\section*{Open-circuit voltage and its temperature coefficient from the guest chemical potential}

An insertion electrode takes up a guest A without exchanging host atoms with the electrolyte. Here the guest is Mg, the host is Mo$_6$S$_8$, and the counter electrode is Mg metal. The aim is to obtain the open-circuit voltage $V(x)$ of Mg$_x$Mo$_6$S$_8$ and its change with temperature from a single function, the chemical potential of the guest. At each \textbf{Predict} mark, cover the text below and write down your answer before you continue.

\subsection*{Premises and conventions}

The cell is the sequence
\begin{equation}
\mbox{lead}\;|\;\mbox{A metal}\;|\;\mbox{electrolyte with A}^{z+}\;|\;\mbox{A}_x\mbox{Host}\;|\;\mbox{lead}' .
\label{cell}
\end{equation}
The derivation rests on these premises.
\begin{enumerate}
\item The whole cell has one temperature $T$ and one pressure $p$, and no current flows.
\item The electrolyte has uniform composition. It conducts A$^{z+}$ and blocks electrons. The ions are in equilibrium across both of its interfaces.
\item Electrons are in equilibrium between each electrode and its lead. The two leads consist of the same metal in the same state.
\item The host is one homogeneous phase with a fixed number $N_h$ of formula units. It is large enough to be described by bulk thermodynamics.
\end{enumerate}
The elementary charge $e$ is positive, $k$ is the Boltzmann constant, and chemical potentials and partial entropies are counted per particle. The voltage is the electric potential of the lead on the insertion electrode minus that of the lead on the metal electrode:
\begin{equation}
V=\phi_{\rm ins}-\phi_{\rm met}.
\label{vdef}
\end{equation}

\subsection*{Step 1: the chemical potential of the guest}

Let $N_A$ guest atoms sit in the host, so that $x=N_A/N_h$. The Gibbs energy is extensive and can be written as
\begin{equation}
G(T,p,N_h,N_A)=N_h\,g(T,p,x),
\label{gext}
\end{equation}
where $g$ is the Gibbs energy per host formula unit.

\textbf{Predict.} Does $\partial G/\partial N_A$ at fixed $N_h$ still contain the size of the sample?

It does not. The chain rule brings a factor $\partial x/\partial N_A=1/N_h$, which cancels the prefactor:
\begin{equation}
\mu_A(x)=\left(\frac{\partial G}{\partial N_A}\right)_{T,p,N_h}
=N_h\,\frac{\partial g}{\partial x}\,\frac{1}{N_h}
=\left(\frac{\partial g}{\partial x}\right)_{T,p}.
\label{mudef}
\end{equation}

This is the chemical potential of a neutral atom. Adding a neutral atom has the same result as adding one ion A$^{z+}$ and $z$ electrons. With electrochemical potentials $\tilde\mu$, each electrode therefore obeys
\begin{equation}
\mu_A=\tilde\mu_{\rm ion}+z\,\tilde\mu_{e}.
\label{split}
\end{equation}
The electric potential of the electrode enters the first term as $+ze\phi$ and the second as $-ze\phi$, so it drops out of $\mu_A$.

\subsection*{Step 2: two equilibria give the voltage}

\textbf{Predict.} Which of the two terms in (\ref{split}) is equal in both electrodes at open circuit, and which one differs?

The ions can pass through the electrolyte, so their electrochemical potential is the same throughout:
\begin{equation}
\tilde\mu_{\rm ion}^{\rm ins}=\tilde\mu_{\rm ion}^{\rm met}.
\label{ioneq}
\end{equation}
The electrons cannot pass, and the external circuit is open, so their electrochemical potentials may differ. Write (\ref{split}) for both electrodes and subtract. By (\ref{ioneq}) the ion terms cancel, leaving
\begin{equation}
\mu_A(x)-\mu_A^{\rm met}=z\left(\tilde\mu_e^{\rm ins}-\tilde\mu_e^{\rm met}\right).
\label{diff}
\end{equation}

Each electrode shares its electron electrochemical potential with its lead. In a lead this quantity is a chemical part $\mu_e^{\rm lead}$ plus the electrostatic energy $-e\phi$. Because the leads are alike, the chemical parts cancel:
\begin{equation}
\tilde\mu_e^{\rm ins}-\tilde\mu_e^{\rm met}
=-e\left(\phi_{\rm ins}-\phi_{\rm met}\right)=-eV.
\label{leads}
\end{equation}
Inserting (\ref{leads}) in (\ref{diff}) gives the first result:
\begin{equation}
V(x)=-\frac{\mu_A(x)-\mu_A^{\rm met}}{ze}.
\label{voltage}
\end{equation}
A guest that is bound more strongly in the host than in its metal, in the sense $\mu_A(x)<\mu_A^{\rm met}$, gives a positive voltage.

\textbf{Check the sign by work.} Let $dn$ atoms pass reversibly from the metal to the host at constant $T$ and $p$. The Gibbs energy changes by $(\mu_A(x)-\mu_A^{\rm met})\,dn$. A charge $ze\,dn$ flows through the external circuit from the insertion side to the metal side and delivers the work $zeV\,dn$. Reversible electrical work equals the decrease of the Gibbs energy, which reproduces (\ref{voltage}).

\subsection*{Step 3: differentiate with respect to temperature}

Now change the temperature of the whole cell while $p$ and $x$ stay fixed. Let $s(T,p,x)=-(\partial g/\partial T)_{p,x}$ be the entropy per host formula unit, and define the partial entropy of the guest as
\begin{equation}
s_A(x)=\left(\frac{\partial s}{\partial x}\right)_{T,p}.
\label{sdef}
\end{equation}

\textbf{Predict.} What is the temperature derivative of $\mu_A$, and what sign does it carry?

In a single phase $g$ is smooth, so the order of differentiation may be exchanged:
\begin{equation}
\left(\frac{\partial\mu_A}{\partial T}\right)_{p,x}
=\frac{\partial}{\partial x}\left(\frac{\partial g}{\partial T}\right)
=-\frac{\partial s}{\partial x}=-s_A(x).
\label{maxwell}
\end{equation}
For the pure metal, $\mu_A^{\rm met}$ is the Gibbs energy per atom, and its temperature derivative is $-s_A^{\rm met}$, with $s_A^{\rm met}$ the entropy per atom. The minus sign in (\ref{voltage}) and the minus sign in (\ref{maxwell}) combine to a plus:
\begin{equation}
\left(\frac{\partial V}{\partial T}\right)_{p,x}
=\frac{s_A(x)-s_A^{\rm met}}{ze}.
\label{slope}
\end{equation}
The temperature coefficient thus measures the entropy gained when one guest atom leaves the metal and enters the host. Note that $s_A(x)$ is the slope of the entropy curve at $x$. It is not the entropy of the host divided by the number of guests.

\subsection*{Step 4: count the arrangements}

To evaluate $s_A(x)$, add the premises of the ideal lattice gas. There is one insertion site per host formula unit, hence $N_h$ sites, and each site holds at most one guest. All arrangements of $n$ guests have the same energy. Apart from the number of arrangements, each guest together with its $z$ electrons adds the same free energy $f(T,p)$, whatever the value of $x$.

The number of arrangements is
\begin{equation}
W(n)=\frac{N_h!}{n!\,(N_h-n)!}.
\label{count}
\end{equation}

\textbf{Predict.} By what factor does $W$ grow when one more guest enters?

Dividing two successive values cancels almost all factors:
\begin{equation}
\frac{W(n+1)}{W(n)}=\frac{N_h-n}{n+1}.
\label{ratio}
\end{equation}
The numerator counts the empty sites open to the newcomer. The denominator removes the multiple counting of identical guests.

Since $W(0)=1$, the configurational entropy $k\ln W(n)$ is $k$ times the sum of the logarithms of these factors. Divide numerator and denominator of each factor by $N_h$. Per formula unit the sum becomes
\begin{equation}
\frac{k\ln W(n)}{N_h}
=\frac{k}{N_h}\sum_{j=0}^{n-1}\left[\ln\left(1-\frac{j}{N_h}\right)-\ln\frac{j+1}{N_h}\right].
\label{riemann}
\end{equation}
Each of the two parts is a Riemann sum of a monotonic, integrable function with step $1/N_h$. For $N_h\to\infty$ at fixed $x=n/N_h$ the sum turns into an integral:
\begin{equation}
s_c(x)=k\int_0^x\ln\frac{1-y}{y}\,dy
=-k\left[x\ln x+(1-x)\ln(1-x)\right].
\label{sconf}
\end{equation}
The integral follows from the antiderivatives $y\ln y-y$ of $\ln y$ and $-(1-y)\ln(1-y)-y$ of $\ln(1-y)$. The terms linear in $x$ cancel.

\textbf{Predict.} What is the slope of $s_c$?

The slope of an integral with respect to its upper limit is the integrand there:
\begin{equation}
\frac{ds_c}{dx}=k\ln\frac{1-x}{x}.
\label{sprime}
\end{equation}
It is positive for $x<1/2$, zero at $x=1/2$ and negative for $x>1/2$. In a sparsely filled host a newcomer adds arrangements; in a host more than half full it removes them.

\subsection*{Step 5: assemble the ideal result}

With $g_0(T,p)$ the Gibbs energy of the empty host per formula unit, the premises of Step 4 give
\begin{equation}
g(T,p,x)=g_0+x f-T s_c(x).
\label{gmodel}
\end{equation}
Differentiation with respect to $x$ yields
\begin{equation}
\mu_A(x)=f+kT\ln\frac{x}{1-x}.
\label{mumodel}
\end{equation}

\textbf{Check by occupation.} Let the host exchange guests with a reservoir at chemical potential $\mu$. A state with $n$ guests then has the weight $W(n)\lambda^n$, where $\lambda=\exp[(\mu-f)/kT]$. By the binomial theorem these weights add up to $(1+\lambda)^{N_h}$, and the mean filling is
\begin{equation}
x=\frac{\lambda}{N_h}\frac{d}{d\lambda}\ln(1+\lambda)^{N_h}=\frac{\lambda}{1+\lambda}.
\label{occ}
\end{equation}
Solving for $\lambda=x/(1-x)$ and taking the logarithm returns (\ref{mumodel}).

Let $s_0=-(\partial f/\partial T)_p$ be the non-configurational entropy per guest. Equations (\ref{maxwell}) and (\ref{mumodel}) give $s_A=s_0+k\ln[(1-x)/x]$, and (\ref{slope}) becomes
\begin{equation}
\left(\frac{\partial V}{\partial T}\right)_{p,x}
=\frac{s_0-s_A^{\rm met}}{ze}+\frac{k}{ze}\ln\frac{1-x}{x}.
\label{final}
\end{equation}
The second term is the ideal configurational part. The first does not depend on $x$ in this model.

\textbf{Predict.} Is a homogeneous filling stable in this model?

From (\ref{mumodel}), $\partial\mu_A/\partial x=kT/[x(1-x)]$, which is positive for $0<x<1$. Hence $g$ is convex in $x$, and splitting into a guest-rich and a guest-poor part of this phase cannot lower the Gibbs energy. The voltage falls as the host fills:
\begin{equation}
\left(\frac{\partial V}{\partial x}\right)_{T,p}=-\frac{kT}{ze\,x(1-x)}.
\label{fall}
\end{equation}

\textbf{Predict.} How does the configurational part change if each formula unit offers $m$ equivalent sites instead of one?

There are now $mN_h$ sites with the filling fraction $x/m$, so the entropy per formula unit is $m\,s_c(x/m)$. Its derivative with respect to $x$ is $s_c'(x/m)$, where the prime denotes the derivative with respect to the argument. The logarithm in (\ref{final}) is replaced by $\ln[(m-x)/x]$, with $0<x<m$. The site count must therefore be stated along with $x$.

\subsection*{Step 6: separate heat from work}

When one guest passes reversibly from the metal to the host, the electrolyte gains one ion and loses one, so its state is unchanged. The entropy of the cell changes by $s_A(x)-s_A^{\rm met}$. By (\ref{slope}) the heat absorbed per guest is
\begin{equation}
q_{\rm rev}=T\left[s_A(x)-s_A^{\rm met}\right]=zeT\left(\frac{\partial V}{\partial T}\right)_{p,x}.
\label{heat}
\end{equation}
The enthalpy change per guest is the Gibbs energy change $-zeV$ plus this heat:
\begin{equation}
\Delta h=-ze\left[V-T\left(\frac{\partial V}{\partial T}\right)_{p,x}\right].
\label{enthalpy}
\end{equation}

\subsection*{Numerical illustration: a model of Mg$_x$Mo$_6$S$_8$ against Mg}

Take $z=2$, $T=$ 300 K and $x=$ 0.2. The ideal lattice gas with one site per Mo$_6$S$_8$ unit is an assumed model of the host. Two further parameters are assumed: transfer from the metal to the host lowers the enthalpy by $w=$ 2.4 eV per Mg, and it changes the non-configurational entropy by $s_0-s_A^{\rm met}=-bk$ with $b=$ 0.8. Both are taken as independent of temperature. Then $f-\mu_A^{\rm met}=-w+bkT$, and (\ref{voltage}) with (\ref{mumodel}) reads
\begin{equation}
V(x,T)=\frac{1}{2e}\left[w-bkT+kT\ln\frac{1-x}{x}\right].
\label{vmodel}
\end{equation}

\textbf{Predict.} The two entropy terms have opposite signs at this filling. Which one wins?

The configurational part of the temperature coefficient is 0.0597 mV/K, and the non-configurational part is −0.0345 mV/K. The configurational part wins, and the sum is
\begin{equation}
\left(\frac{\partial V}{\partial T}\right)_{p,x}=\frac{k}{2e}\left[\ln\frac{1-x}{x}-b\right],
\label{slopemodel}
\end{equation}
which equals 0.0253 mV/K. The voltage itself is 1.2076 V. Warming the cell by 20 K at fixed $x$ raises it by 0.505 mV. Reversible discharge at this filling absorbs 15.2 meV of heat per Mg, by (\ref{heat}).

Setting the bracket in (\ref{slopemodel}) to zero gives the filling at which the coefficient changes sign:
\begin{equation}
x^*=\frac{1}{1+e^{\,b}},
\label{zero}
\end{equation}
where $e^{\,b}$ denotes the exponential function. In the model $x^*=$ 0.310. Below this filling the voltage rises on warming; above it the voltage falls.

How does the non-configurational entropy shift the filling at which the temperature coefficient changes sign? The plot shows the full coefficient (\ref{slopemodel}) and its configurational part against $x$, with $z=2$ and $b=$ 0.8 held fixed. The configurational part alone crosses zero at $x=1/2$; the non-configurational term lowers the curve by 0.0345 mV/K at every filling and so moves the crossing down to $x^*$.

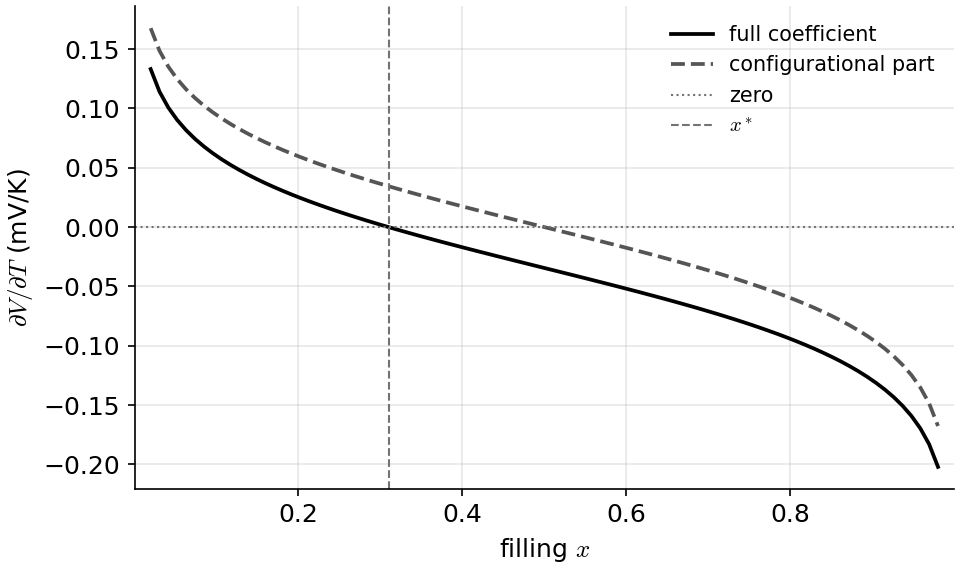

